The arithmetic-geometric mean from the Landen transformation

1. Premises and conventions

Let k be a real number with 0 < k < 1, called the modulus, and let k′ = √(1 − k²) be the complementary modulus. Square roots are taken positive, arcsin takes its values between −π/2 and π/2, and ∫[α, β] denotes the integral from α to β. With

Δ(θ) = √(1 − k² sin²θ),

the complete elliptic integrals of the first and second kind are

K(k) = ∫[0, π/2] dθ/Δ(θ),   E(k) = ∫[0, π/2] Δ(θ) dθ.   (1)

Their argument is the modulus, not its square. The letters K and E without an argument stand for K(k) and E(k).

Predict: between which two values does Δ lie, and what does that imply for K and E when k is small?

As θ runs from 0 to π/2, Δ falls from 1 to k′. The integrand of K therefore lies between 1 and 1/k′, and

π/2 < K(k) < π/(2k′).   (2)

The difference of the two integrands is 1/Δ − Δ = k² sin²θ/Δ. Inside the interval sin²θ lies between 0 and 1, so

0 < K(k) − E(k) < k² K(k).   (3)

As k tends to 0, k′ tends to 1, and these bounds force both integrals to π/2. A transformation that lowers the modulus, and that can be repeated until the modulus tends to 0, will thus lead from the unknown integrals to known ones.

2. Lowering the modulus

Define

k₁ = (1 − k′)/(1 + k′).   (4)

Predict: is k₁ smaller than k? Express k′ and k² through k₁ before reading on.

Multiplying the numerator and the denominator of (4) by 1 + k′ gives k₁ = k²/(1 + k′)², so 0 < k₁ < k² < k. Solving (4) for k′ and then using k² = 1 − k′² gives

k′ = (1 − k₁)/(1 + k₁),   1 + k′ = 2/(1 + k₁),   k² = 4k₁/(1 + k₁)².   (5)

Insert the last of these into Δ² and use sin²θ = (1 − cos 2θ)/2:

(1 + k₁)² Δ² = (1 + k₁)² − 2k₁(1 − cos 2θ) = 1 + k₁² + 2k₁ cos 2θ.

The right side is the squared absolute value of the complex number exp(2iθ) + k₁. Multiplication by exp(−iφ), with any real φ, leaves an absolute value unchanged. Hence

(1 + k₁) Δ(θ) = |exp[i(2θ − φ)] + k₁ exp(−iφ)|.   (6)

3. The substitution

Predict: the angle φ in (6) is still free. Which relation between θ and φ makes the number between the bars real?

Its imaginary part is sin(2θ − φ) − k₁ sin φ. This vanishes if θ is tied to φ by Landen's substitution,

2θ = φ + arcsin(k₁ sin φ),   0 ≤ φ ≤ π.   (7)

Write Δ₁(φ) = √(1 − k₁² sin²φ). The angle 2θ − φ is a value of arcsin, so its cosine is positive and equals Δ₁. The real part of the number in (6) is therefore Δ₁ + k₁ cos φ. Its sign follows from the identity

Δ₁² − k₁² cos²φ = 1 − k₁².   (8)

The right side is positive, so Δ₁ exceeds |k₁ cos φ| and the real part is positive over the whole interval. The bars in (6) can be dropped:

Δ(θ) = (Δ₁ + k₁ cos φ)/(1 + k₁).   (9)

Predict: differentiate (7). Which factor of (9) appears again, and what interval does θ cover?

The derivative of arcsin(k₁ sin φ) is k₁ cos φ/Δ₁, so

dθ/dφ = (1/2)(1 + k₁ cos φ/Δ₁) = (Δ₁ + k₁ cos φ)/(2Δ₁).   (10)

The numerator is the positive factor of (9). Thus θ increases smoothly with φ, from θ = 0 at φ = 0 to θ = π/2 at φ = π. The substitution maps the interval from 0 to π one to one onto the interval of integration in (1), and it may be used in both integrals.

4. The Landen transformation of K

Predict: divide (10) by (9) and integrate. What becomes of the factor 1/2?

The common factor cancels and leaves

dθ/Δ(θ) = [(1 + k₁)/2] dφ/Δ₁(φ).

Because Δ₁(π − φ) = Δ₁(φ), the integral of 1/Δ₁ from 0 to π is twice the integral from 0 to π/2, and the latter is K(k₁). The doubled interval cancels the factor 1/2, and

K(k) = (1 + k₁) K(k₁).   (11)

This is the descending Landen transformation of the integral of the first kind.

5. The Landen transformation of E

For E the expressions (9) and (10) are multiplied, so the common factor is squared:

Δ(θ) dθ = (Δ₁ + k₁ cos φ)² dφ/[2(1 + k₁)Δ₁].

Predict: expand the square and remove cos²φ with (8). Three terms remain. Which gives E(k₁), which gives K(k₁), and which integrates to zero?

By (8), k₁² cos²φ = Δ₁² − (1 − k₁²). The square is then 2Δ₁² − (1 − k₁²) + 2k₁Δ₁ cos φ, and

Δ(θ) dθ = [2Δ₁ − (1 − k₁²)/Δ₁ + 2k₁ cos φ] dφ/[2(1 + k₁)].

From 0 to π the first term in the numerator integrates to 4E(k₁), the second to −2(1 − k₁²)K(k₁), and the cosine to zero. Therefore

E(k) = 2E(k₁)/(1 + k₁) − (1 − k₁) K(k₁).

By (5) the coefficient of E(k₁) is 1 + k′. By (11) and (5), (1 − k₁)K(k₁) = [(1 − k₁)/(1 + k₁)] K(k) = k′K(k). The transformation of the integral of the second kind is thus

E(k) = (1 + k′) E(k₁) − k′ K(k).   (12)

6. Two means

The modulus k₁ again lies between 0 and 1, so (11) and (12) can be applied to it in turn. The next step requires its complement k₁′ = √(1 − k₁²).

Predict: write k′ as a ratio b/a with a > b > 0. Can k₁′ be written as a ratio of two simple combinations of a and b?

Equation (4) becomes k₁ = (a − b)/(a + b). Since (a + b)² − (a − b)² = 4ab,

k₁′ = 2√(ab)/(a + b) = √(ab)/[(a + b)/2].

This is the geometric mean of a and b divided by their arithmetic mean. One Landen step replaces the pair of numbers by its two means. Define accordingly

a₀ = 1,   b₀ = k′,   aₙ₊₁ = (aₙ + bₙ)/2,   bₙ₊₁ = √(aₙbₙ).   (13)

If 0 < bₙ < aₙ, both means lie strictly between bₙ and aₙ, and their difference aₙ₊₁ − bₙ₊₁ = (√aₙ − √bₙ)²/2 is positive. By induction, for every n ≥ 0,

0 < bₙ < bₙ₊₁ < aₙ₊₁ < aₙ.   (14)

Introduce a third positive sequence by cₙ² = aₙ² − bₙ², so that c₀ = k. From (13), cₙ₊₁² = (aₙ + bₙ)²/4 − aₙbₙ = (aₙ − bₙ)²/4, and so

cₙ₊₁ = (aₙ − bₙ)/2.   (15)

Set kₙ = cₙ/aₙ. Then k₀ = k, the complement of kₙ is kₙ′ = bₙ/aₙ, and

kₙ₊₁ = (aₙ − bₙ)/(aₙ + bₙ) = (1 − kₙ′)/(1 + kₙ′).   (16)

Comparison with (4) shows that the kₙ are the moduli produced by repeating the Landen step.

Predict: do aₙ and bₙ converge, and can their limits differ?

By (14) the aₙ decrease and stay above b₀, while the bₙ increase and stay below a₀. A bounded monotonic sequence converges, so both have limits, say A and B. Taking the limit in aₙ₊₁ = (aₙ + bₙ)/2 gives A = (A + B)/2, that is, A = B. The common limit is the arithmetic-geometric mean of the starting pair, written

M = AGM(1, k′).

It satisfies bₙ < M < aₙ for every n, and in particular it is positive.

7. Gauss's formula for K

Predict: express the factor 1 + kₙ₊₁ through the sequence aₙ. Which combination of K(kₙ) and aₙ is left unchanged by a step?

From (16), 1 + kₙ₊₁ = 2aₙ/(aₙ + bₙ) = aₙ/aₙ₊₁. Equation (11), applied to the modulus kₙ, then reads

K(kₙ)/aₙ = K(kₙ₊₁)/aₙ₊₁.

The quotient is the same for every n. At n = 0 it equals K, because a₀ = 1, so

K(kₙ) = aₙ K.   (17)

Now apply the bounds (2) to the modulus kₙ. They give π/2 < aₙK < πaₙ/(2bₙ), and division by aₙ yields

π/(2aₙ) < K < π/(2bₙ).   (18)

Each step thus supplies a lower and an upper bound on K. Both bounds tend to π/(2M), while K does not depend on n. This proves Gauss's formula,

K(k) = (π/2)/AGM(1, k′).   (19)

8. The series for E/K

Apply (12) to the modulus kₙ and multiply by aₙ. On the right, aₙ(1 + kₙ′) = aₙ + bₙ = 2aₙ₊₁, and by (17) aₙkₙ′K(kₙ) = aₙbₙK. Hence

aₙE(kₙ) = 2aₙ₊₁E(kₙ₊₁) − aₙbₙK.

Iterating this relation doubles the coefficient of the unknown integral at each step, while E(kₙ) tends to π/2 and aₙ to M. To obtain a remainder that tends to zero, work with the difference that (3) bounds:

Dₙ = aₙ[K(kₙ) − E(kₙ)] = aₙ²K − aₙE(kₙ).

Predict: form Dₙ − 2Dₙ₊₁. The terms in E cancel. What multiple of K is left?

The relation just found gives

Dₙ − 2Dₙ₊₁ = (aₙ² − 2aₙ₊₁² + aₙbₙ) K.

Since 2aₙ₊₁² = (aₙ² + bₙ²)/2 + aₙbₙ, the bracket equals (aₙ² − bₙ²)/2, and

Dₙ − 2Dₙ₊₁ = cₙ² K/2.   (20)

Multiply by 2ⁿ. The left side becomes 2ⁿDₙ − 2ⁿ⁺¹Dₙ₊₁, a difference of consecutive terms of one sequence. In the sum from n = 0 to m − 1, with m ≥ 1, the intermediate terms cancel in pairs:

D₀ − 2ᵐDₘ = K Sₘ,   where   Sₘ = Σ[n = 0 to m − 1] 2ⁿ⁻¹cₙ².

With D₀ = K − E, division by K gives 1 − Sₘ − E/K = 2ᵐDₘ/K.

Predict: the remainder carries the growing factor 2ᵐ. How fast must cₘ fall for the remainder to vanish, and does it?

Inequality (3) at the modulus kₘ, together with (17), gives 0 < Dₘ < aₘkₘ²K(kₘ) = cₘ²K. Therefore

0 < 1 − Sₘ − E/K < 2ᵐcₘ².   (21)

It suffices that cₘ² fall faster than 2⁻ᵐ. From (15) and cₙ² = (aₙ − bₙ)(aₙ + bₙ),

cₙ₊₁²/cₙ² = (aₙ − bₙ)/[4(aₙ + bₙ)] < 1/4.

So cₘ² < k²/4ᵐ, and the upper bound in (21) is less than k²/2ᵐ, which tends to zero. The partial sums Sₘ converge to a limit S, and

E/K = 1 − S,   S = Σ[n = 0 to ∞] 2ⁿ⁻¹cₙ².   (22)

Written out, S = k²/2 + c₁² + 2c₂² + 4c₃² + …, so the iteration that gives K also supplies every term needed for E.

9. Quadratic convergence

Predict: factor aₙ² − bₙ² and identify each factor with a quantity of step n + 1. How does cₙ₊₁ depend on cₙ?

The factors are aₙ − bₙ = 2cₙ₊₁ and aₙ + bₙ = 2aₙ₊₁. Thus cₙ² = 4aₙ₊₁cₙ₊₁, or

cₙ₊₁ = cₙ²/(4aₙ₊₁).   (23)

The ratio cₙ₊₁/cₙ² tends to 1/(4M), which is finite and not zero. This is what quadratic convergence of cₙ to zero means. To count the digits gained, put rₙ = cₙ/(4M). Since aₙ₊₁ > M, equation (23) gives

rₙ₊₁ = (M/aₙ₊₁) rₙ² < rₙ².   (24)

The rₙ tend to zero, so from some step on they are less than 1. From that step on, the positive number −log₁₀ rₙ more than doubles with each iteration.

Predict: does the error aₙ − M obey a law of the same kind?

The limit lies between bₙ and aₙ₊₁. By (13) and (15), aₙ − aₙ₊₁ = cₙ₊₁ and aₙ − bₙ = 2cₙ₊₁, so

cₙ₊₁ < aₙ − M < 2cₙ₊₁.   (25)

Use the upper bound at step n + 1, then (23) with aₙ₊₂ > M, and finally the lower bound at step n:

aₙ₊₁ − M < 2cₙ₊₂ < cₙ₊₁²/(2M) < (aₙ − M)²/(2M).   (26)

Each error is bounded by a fixed multiple of the square of the one before. Equations (18), (21) and (26) control the truncation errors of K, E/K and M for every modulus with 0 < k < 1.

10. The density of states of a square lattice

As a model of a CuO₂ plane, take an infinite square lattice with one orbital per CuO₂ unit. The orbitals are orthonormal, their on-site energy is the zero of energy, and the Hamiltonian has the matrix element −t, with t > 0, between nearest neighbours. All other matrix elements are zero, and the electrons do not interact.

A Bloch wave has the amplitude exp[i(px + qy)] at the site with integer coordinates x and y, where p and q are the components of the wave vector multiplied by the lattice constant. Summing over the four neighbours of a site gives its energy,

h(p, q) = −2t(cos p + cos q).

The band extends from −4t to 4t. The density of states ρ(ε), per site and per spin direction, is defined as the average of the Dirac delta function δ(ε − h) over the Brillouin zone −π ≤ p, q ≤ π. With this definition its integral over all energies is 1.

Predict: which change of variables turns the sum of cosines into a product?

Put p = u + v and q = u − v. Then

h = −4t cos u cos v.

The Jacobian has the constant magnitude 2. The square −π ≤ u, v ≤ π maps onto a region that covers the Brillouin zone twice when p and q are reduced modulo 2π, so the average over this square equals the average over the zone.

The shift u → u + π reverses the sign of h. Hence ρ is even in ε, and each sign of the energy carries half the weight of a given |h|. In averaging a function of |h|, both angles may be restricted to the interval from 0 to π/2, because |cos u| and |cos v| repeat by reflection. For 0 < |ε| < 4t this gives

ρ(ε) = (1/2)(2/π)² ∫[0, π/2] du ∫[0, π/2] dv δ(|ε| − 4t cos u cos v).

Choose the modulus by

k′ = |ε|/(4t),   k² = 1 − ε²/(16t²).   (27)

The argument of the delta function vanishes at cos v = k′/cos u. This root lies inside the interval when cos u > k′, that is, when sin u < k. The integral over v is the reciprocal of the magnitude of the derivative of the argument at the root, and that magnitude is

4t cos u sin v = 4t √(cos²u − k′²) = 4t √(k² − sin²u).

Therefore

ρ(ε) = [1/(2π²t)] ∫[0, arcsin k] du/√(k² − sin²u).

Predict: which substitution turns the upper limit into π/2, and which integral results?

Put sin u = k sin θ. Then cos u du = k cos θ dθ, the square root is k cos θ, and cos u = Δ(θ). The integrand becomes dθ/Δ(θ), so the integral is K(k). With (19),

ρ(ε) = K(k)/(2π²t) = 1/[4πt AGM(1, |ε|/(4t))].   (28)

Predict: what does (28) give at the edges of the band and at its centre?

At the edges k′ tends to 1. Since k′ < M < 1, M tends to 1 as well, and ρ tends to 1/(4πt). At the centre k′ tends to 0. For fixed n, aₙ is a continuous function of k′, and at k′ = 0 the recurrence (13) gives bₙ = 0 and aₙ = 2⁻ⁿ. Since 0 < M < aₙ for every n, M tends to 0. The density of states therefore grows without bound as ε tends to 0, which is the van Hove singularity of this band.

The density of states rises from its band-edge limit toward the singularity, enclosed by bounds that close in on it with each step of the iteration. The plot shows tρ from (28) against |ε|/t, together with the bounds 1/(4πaₙ) and 1/(4πbₙ) that follow from (18) for n = 1 and n = 2. After two steps the bounds separate visibly only near the band centre, where the starting values 1 and k′ lie far apart.

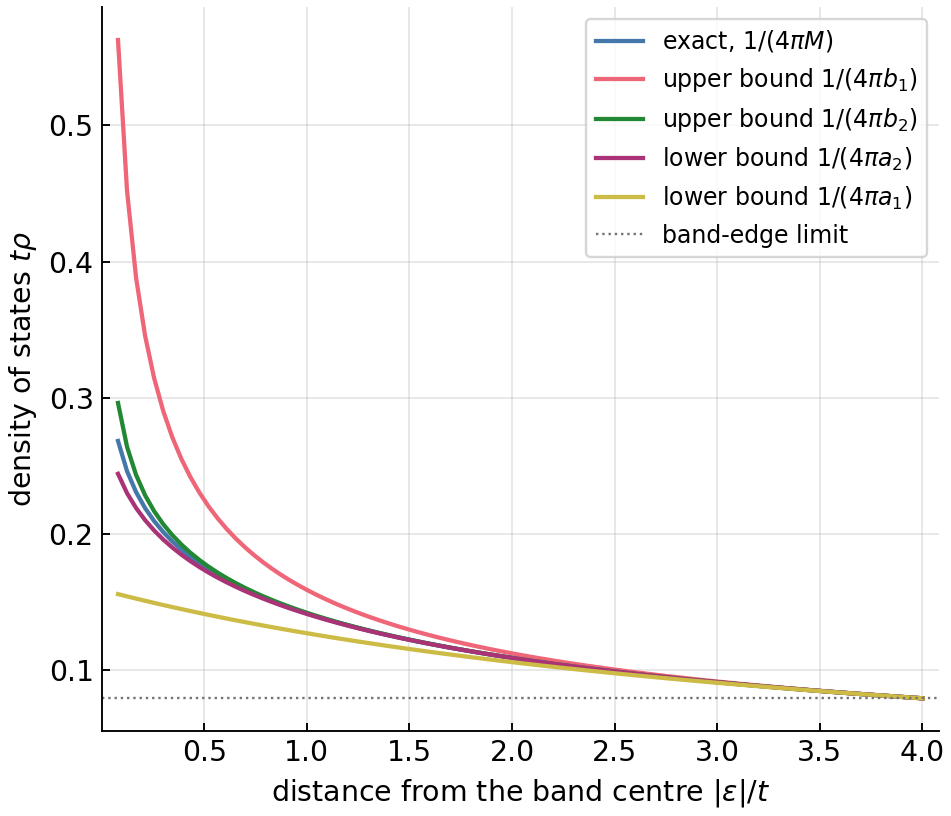

11. The energy of the filled states

At zero temperature let the states be filled, with both spin directions, up to a Fermi level μ with −4t < μ < 0. The energy per site is

U = 2 ∫[−4t, μ] ε ρ(ε) dε.

From here on k denotes the modulus (27) at ε = μ, and κ denotes the modulus at the running energy ε. Then ε dε = −16t²κ dκ, and κ rises from 0 to k. By (28),

U = −(16t/π²) ∫[0, k] κ K(κ) dκ.   (29)

Predict: insert the definition of K and integrate over κ first. Can the result be reduced to K and E?

The integrand is continuous on the rectangle of integration, so the order may be exchanged. The inner integral is

∫[0, k] κ dκ/√(1 − κ² sin²θ) = (1 − Δ)/sin²θ.

Integrate this over θ by parts, using −cot θ as the antiderivative of 1/sin²θ and k² sin θ cos θ/Δ as the derivative of 1 − Δ. The boundary term is −(1 − Δ) cot θ = −k² sin θ cos θ/(1 + Δ), which vanishes at both ends. What remains is the integral of k² cos²θ/Δ. Since k² cos²θ = Δ² − k′²,

∫[0, k] κ K(κ) dκ = E − k′²K.   (30)

By (22), E − k′²K = K(1 − S − k′²) = K(k² − S). Inserting this and (19) into (29) gives

U = −8t(k² − S)/(πM).   (31)

One run of the iteration thus yields both the density of states at the Fermi level and the energy of the filled states.

12. Numerical illustration

Take an assumed hopping energy t = 0.5 eV and an assumed Fermi level μ = −0.2 eV. Both are parameters of the model, and the results below are the model's. Equation (27) gives k′ = 0.100 and k = 0.994987. The recurrences (13) and (23) then give:

n = 0:   a₀ = 1,   b₀ = 0.100,   c₀ = 0.994987
n = 1:   a₁ = 0.5500000000,   b₁ = 0.3162277660,   c₁ = 0.450000
n = 2:   a₂ = 0.4331138830,   b₂ = 0.4170434885,   c₂ = 0.116886
n = 3:   a₃ = 0.4250786858,   b₃ = 0.4250027349,   c₃ = 0.00803520

Predict: estimate c₄ from the last row without forming the next pair of means. Will the estimate be too high or too low?

Replacing a₄ by a₃ in (23) gives c₃²/(4a₃) = 3.79720 × 10⁻⁵. This is too low, because a₃ > a₄. The full step gives:

n = 4:   a₄ = 0.4250407103,   b₄ = 0.4250407086,   c₄ = 3.79754 × 10⁻⁵

At n = 4 the lower and upper bounds (18) on K are 3.6956373556 and 3.6956373704. One more arithmetic mean gives a₅ = 0.4250407095 and c₅ = 8.48 × 10⁻¹⁰. By (26) and M > b₄, the unrounded a₅ exceeds M by less than c₅²/(2b₄) = 8.5 × 10⁻¹⁹. Using a₅ for M in (19) gives

K = 3.6956373630.

The first five terms of the series (22) are

c₀²/2 = 0.4950000000
c₁² = 0.2025000000
2c₂² = 0.0273247287
4c₃² = 2.582576 × 10⁻⁴
8c₄² = 1.15 × 10⁻⁸

Their sum is S₅ = 0.7250829978, and by (21) with m = 5 the omitted terms add up to less than 2.3 × 10⁻¹⁷. Hence E/K = 0.2749170022 and

E = 1.0159935450.

Numerical quadrature of the defining integrals (1) gives K = 3.69563736 and E = 1.01599355, in agreement with the iteration.

Predict: is the density of states at this Fermi level above or below its limit at the band edge, and by what factor?

By (28) the ratio of the two is 1/M = 2.353, so it lies above. The limit at the band edge is 1/(4πt) = 0.1592 states per eV, per site and per spin direction. In the same normalisation the density of states of the model plane at the Fermi level is

ρ(μ) = 1/(4πtM) = 0.3744 states per eV.

With k² − S = 0.264917, equation (31) gives the energy of its filled states, counting both spin directions:

U = −0.7936 eV per CuO₂ unit.